# Normalising an exponential local electronic loss

**Lecturer:** The Oen–Robinson loss gives each encounter between an ion and a target atom an electronic energy loss that falls exponentially with distance. We first take the impact parameter $b$ as that distance:

$$T(b)=A\,\exp(-c\,b/a).$$

Here $a$ is the screening length, $c$ is a positive pure number, and $A$ is an energy, the loss at $b=0$. The task is to choose $A$ so that the encounters together reproduce a prescribed electronic stopping cross section $S_e$. The version that uses the distance of closest approach comes afterwards, because its average is a different integral.

**Student:** The stopping cross section describes an average loss along a path. $T(b)$ belongs to a single encounter. What entitles you to equate anything built from one with the other?

**Lecturer:** Three premises.

1. The atom centres have a uniform mean density $N$ around the ion track.
2. The losses to different atoms add.
3. Across a thin slab of thickness $dx$ the track is straight, and $T$ is evaluated at the energy with which the ion enters.

Surround the track by a cylindrical shell with radii $b$ and $b+db$ and length $dx$. Its volume is $2\pi b\,db\,dx$, so it holds on average $N\,2\pi b\,db\,dx$ atoms, each of which takes $T(b)$. Summing over the shells gives the mean loss

$$-dE=N\,dx\int_0^\infty 2\pi b\,T(b)\,db.$$

The convention for the stopping cross section is $-dE/dx=N S_e$. Comparison gives the condition

$$S_e=\int_0^\infty 2\pi b\,T(b)\,db. \tag{1}$$

With this convention $S_e$ has the dimension energy times area.

**Student:** You add up shells as if the atoms were independent. In a solid, one atom's position constrains its neighbours. Doesn't that spoil the sum?

**Lecturer:** It doesn't change the mean. The expected value of a sum is the sum of the expected values, whether or not the terms are correlated. Premise 1 concerns the mean density around the track and leaves the correlations between atoms open.

An ion steered along a crystal channel is another matter. The atom density around its track then depends on $b$, and the factor $N\,2\pi b\,db\,dx$ no longer follows. Condition (1) can still serve to define $A$, but the mean loss along that track need not equal $N S_e\,dx$.

## The integral

**Student:** Then do the integral, and please don't jump to infinity at once.

**Lecturer:** Write $\kappa=c/a$, an inverse length, and stop at a finite radius $B$. Integration by parts, with $b$ differentiated and the exponential integrated, gives

$$\int_0^B b\,e^{-\kappa b}\,db=\left[-\frac{b}{\kappa}e^{-\kappa b}\right]_0^B+\frac1\kappa\int_0^B e^{-\kappa b}\,db.$$

The bracket equals $-(B/\kappa)e^{-\kappa B}$. The remaining term equals $(1-e^{-\kappa B})/\kappa^2$. Together,

$$\int_0^B b\,e^{-\kappa b}\,db=\frac{1-(1+\kappa B)e^{-\kappa B}}{\kappa^2}. \tag{2}$$

As $B\to\infty$ the exponential defeats the linear factor, and the integral tends to $1/\kappa^2=a^2/c^2$. Condition (1) becomes

$$S_e=2\pi A\,\frac{a^2}{c^2},$$

and therefore

$$\boxed{A=\frac{c^2S_e}{2\pi a^2}},\qquad T(b)=\frac{c^2}{2}\,\frac{S_e}{\pi a^2}\,\exp(-c\,b/a). \tag{3}$$

Because the condition is linear in $A$, this is its one solution for given $S_e$, $a$ and $c$. With the assumed decay constant $c=$ 0.3, the number in front of $S_e/(\pi a^2)$ is $c^2/2=$ 0.045.

**Student:** I could spread $S_e$ evenly over a disc of radius $a$ and get a loss $S_e/(\pi a^2)$ per encounter. That also satisfies (1). Why should the exponential start from a different value?

**Lecturer:** Because it covers a different effective area. Divide $S_e$ by the central loss $A$:

$$\frac{S_e}{A}=\frac{2\pi a^2}{c^2}.$$

For your disc the corresponding area is $\pi a^2$. The ratio of the two areas is $2/c^2$, so the central losses stand in the inverse ratio, $c^2/2$. The square comes from the two dimensions of the plane in which impact parameters are distributed: stretching the profile by a factor $1/c$ enlarges its area by $1/c^2$.

**Student:** If every $c$ can be normalised to the same $S_e$, then $c$ has no effect on the answer.

**Lecturer:** It has none on the mean loss under our premises. It does affect where the energy is lost and how unequal the encounters are. Weight the impact parameter by the loss:

$$\langle b\rangle_T=\frac{\int_0^\infty b\,T\,2\pi b\,db}{\int_0^\infty T\,2\pi b\,db}
=\frac{2/\kappa^3}{1/\kappa^2}=\frac{2a}{c}.$$

A larger $c$ moves the loss inward. For the second moment, the square of the exponential has decay constant $2\kappa$, so

$$\int_0^\infty T^2\,2\pi b\,db=\frac{2\pi A^2}{4\kappa^2}=\frac{A S_e}{4}
=\frac{c^2S_e^2}{8\pi a^2}.$$

At fixed $S_e$ and $a$ the second moment grows as $c^2$. Two losses with equal means can thus have different second moments.

## What a finite collision disc does

**Student:** You integrated to infinity. Suppose I draw the impact parameter uniformly from a disc of radius $B$ and let the ion meet one atom per step. Does (3) still give the right mean?

**Lecturer:** No. Equation (2) tells you what survives. With $y=cB/a$, the disc captures

$$\frac{S_B}{S_e}=P(y)=1-(1+y)e^{-y}. \tag{4}$$

This is less than one for every finite $y$, since the subtracted term is positive. To recover $S_e$ inside the disc, replace $A$ by

$$A_B=\frac{A}{P(y)}. \tag{5}$$

The step length $L$ must fit the disc. One atom per step means $N\pi B^2L=1$. A uniform draw has the mean loss $S_B/(\pi B^2)$ per step, which equals $N L S_B$. With $A_B$ in place of $A$ this becomes $N L S_e$, the loss prescribed for a path $L$.

**Student:** So the missing energy can't be blamed on the step length?

**Lecturer:** It can, through the disc. The shortfall is the part of the exponential lying outside the disc, and by $N\pi B^2L=1$ a longer step makes that disc smaller.

## Closest approach instead of impact parameter

**Student:** Now replace $b$ in the exponential by the distance of closest approach, $r_0$. An ion repelled by the nucleus stays farther away than $b$. Can the same $A$ be right?

**Lecturer:** It gives too little, and we can calculate how much. We need some further premises. The nuclear motion is a classical elastic two-body orbit, the target atom starts at rest, and the electronic loss is subtracted after the orbit has been found. The potential is

$$V(r)=\frac{Z_1Z_2q^2}{r}\,\varphi(r/a),\qquad q^2=\frac{e^2}{4\pi\varepsilon_0},$$

where $\varphi$ is positive and decreases smoothly from 1 at the origin to 0 at infinity. For ion energy $E$ the energy of relative motion is

$$E_c=\frac{M_2}{M_1+M_2}E.$$

Let $\mu$ be the reduced mass and $v$ the initial speed, so that $E_c=\mu v^2/2$. The angular momentum is $\mu v b$. At closest approach the radial velocity vanishes, so energy conservation reads

$$E_c=\frac{(\mu v b)^2}{2\mu r_0^2}+V(r_0)=E_c\frac{b^2}{r_0^2}+V(r_0).$$

Solved for $b^2$, this is

$$b^2=G(r_0),\qquad G(r)=r^2\left[1-\frac{V(r)}{E_c}\right]. \tag{6}$$

Since $V>0$, it follows that $r_0>b$.

**Student:** You'll want to change the integration variable from $b$ to $r_0$. That needs a one-to-one relation.

**Lecturer:** It is one-to-one. $V$ falls from infinity to zero, so there is one radius $r_m$ with $V(r_m)=E_c$. It is the closest approach for $b=0$. For $r\ge r_m$,

$$G'(r)=2r\left[1-\frac{V}{E_c}\right]-\frac{r^2V'(r)}{E_c}>0,$$

because the bracket is not negative and $V'<0$. As $b$ runs from zero to infinity, $r_0$ runs once from $r_m$ to infinity.

Now $2b\,db=G'(r)\,dr$. The cross section obtained with the old $A$ is

$$S'=\pi A\int_{r_m}^\infty e^{-\kappa r}G'(r)\,dr
=\pi A\kappa\int_{r_m}^\infty G(r)e^{-\kappa r}\,dr.$$

The second form follows by parts. The boundary term vanishes at $r_m$, where $G=0$, and at infinity, where the exponential overcomes $r^2$. Insert $A=\kappa^2S_e/(2\pi)$:

$$F=\frac{S'}{S_e}=\frac{\kappa^3}{2}\int_{r_m}^\infty r^2\left[1-\frac{V(r)}{E_c}\right]e^{-\kappa r}\,dr. \tag{7}$$

Without the potential the integral would run from zero and equal $2/\kappa^3$, giving $F=1$. The positive potential lowers the integrand and removes the interval below $r_m$, so $F<1$. The amplitude that restores $S_e$ is $A'=A/F$.

**Student:** That leaves me with a screening function to choose. Can you say anything without choosing one?

**Lecturer:** Yes, a lower bound. Since $\varphi\le1$, the potential does not exceed the bare Coulomb potential. The integration range in (7) is the range where the bracket is positive. Replacing $V$ by the larger Coulomb potential can therefore reduce the integral but cannot increase it.

For the Coulomb potential $V/E_c=d/r$, with

$$d=\frac{Z_1Z_2q^2}{E_c},$$

and the lower limit is $r_m=d$. Substitute $r=d+s$:

$$\frac{\kappa^3}{2}\int_d^\infty r(r-d)e^{-\kappa r}\,dr
=\frac{\kappa^3}{2}e^{-\kappa d}\int_0^\infty(s^2+ds)e^{-\kappa s}\,ds.$$

The two integrals are $2/\kappa^3$ and $d/\kappa^2$. With $u=\kappa d=cd/a$,

$$\left(1+\frac u2\right)e^{-u}\le F<1. \tag{8}$$

At fixed $c$ and $a$, $u$ is proportional to $1/E$. The lower bound tends to one at high energy, and so does $F$. At finite energy the factor $1/F$ belongs in the amplitude if the closest-approach form is to reproduce $S_e$.

## Aluminium at 100 keV in a model silicon carbide

**Student:** Put numbers in. Otherwise I can't tell which correction matters.

**Lecturer:** Take 100 keV Al entering a disordered model compound with equal numbers of Si and C atoms. Its total atomic density is assumed to be 10²³ cm⁻³. The masses are 26.98 amu for Al, 28.09 amu for Si and 12.01 amu for C. We keep the assumed $c=$ 0.3 and choose the Lindhard screening length

$$a=\left(\frac{9\pi^2}{128}\right)^{1/3}\frac{a_0}{\sqrt{Z_1^{2/3}+Z_2^{2/3}}},$$

where $a_0$ is the Bohr radius. For the prescribed cross section we use the Lindhard–Scharff formula,

$$S_e=8\pi q^2a_0\,\frac{Z_1^{7/6}Z_2}{\left(Z_1^{2/3}+Z_2^{2/3}\right)^{3/2}}\,\frac{v}{v_0},\qquad v_0=\frac{q^2}{\hbar},$$

under its condition $v<Z_1^{2/3}v_0$. Here $v/v_0=$ 0.387 and $Z_1^{2/3}=$ 5.53, so the condition is met.

**Student:** And the disc? A compound has two kinds of atom.

**Lecturer:** Use the total density for the geometry and select either element with probability $1/2$. We choose $L=N^{-1/3}$, so $B=N^{-1/3}/\sqrt\pi$. This gives $L=$ 0.215 nm and $B=$ 0.122 nm. Equations (3), (4), (5) and (8) then give:

| Quantity | Al on Si | Al on C |
|---|---:|---:|
| $a$ (nm) | 0.0139 | 0.0158 |
| $S_e$ (eV nm²) | 5.41 | 3.37 |
| $A$, unlimited $b$ (eV) | 400 | 194 |
| Captured share $P(y)$ | 0.737 | 0.672 |
| $A_B$, finite disc (eV) | 544 | 289 |
| $u$ | 0.111 | 0.0694 |
| Lower bound on $F$ | 0.945 | 0.965 |

**Student:** Does the finite-disc rule really return the prescribed stopping?

**Lecturer:** The prescribed loss per path length is

$$-\frac{dE}{dx}=\frac N2\left(S_{e,\mathrm{Si}}+S_{e,\mathrm C}\right),$$

which is 439 eV/nm. Averaging the losses with amplitudes $A_B$ over the disc, and then over the two elements, gives 94.7 eV per step. Division by $L$ returns 439 eV/nm. With the uncorrected amplitudes $A$ the same draw would give 313 eV/nm.

**Student:** And which correction is larger?

**Lecturer:** The cut at $B$ removes 26.3 percent of the Si cross section and 32.8 percent of the C cross section. With no cut, replacing $b$ by $r_0$ removes at most 5.53 percent and 3.47 percent, respectively. In this model the cut is the larger correction for both elements.

The largest share that closest approach can remove falls steadily as the ion energy rises, while the share removed by the cut stays level. The figure shows both shares for Al on Si and on C, with $c=$ 0.3 and $B=$ 0.122 nm held fixed. The bound meets the cut near 20 keV for Si and near 10 keV for C; above these energies the cut is certainly the larger correction, and below them the bound alone no longer decides.

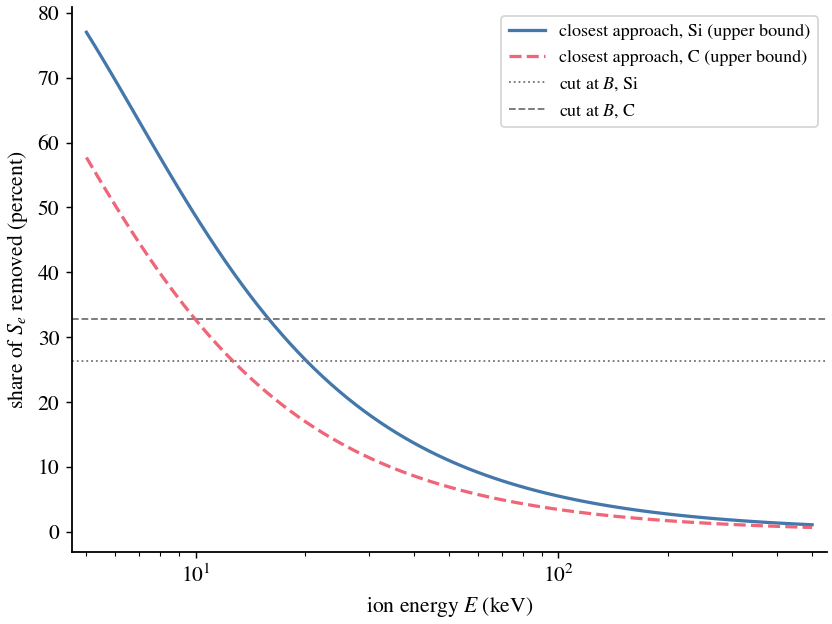

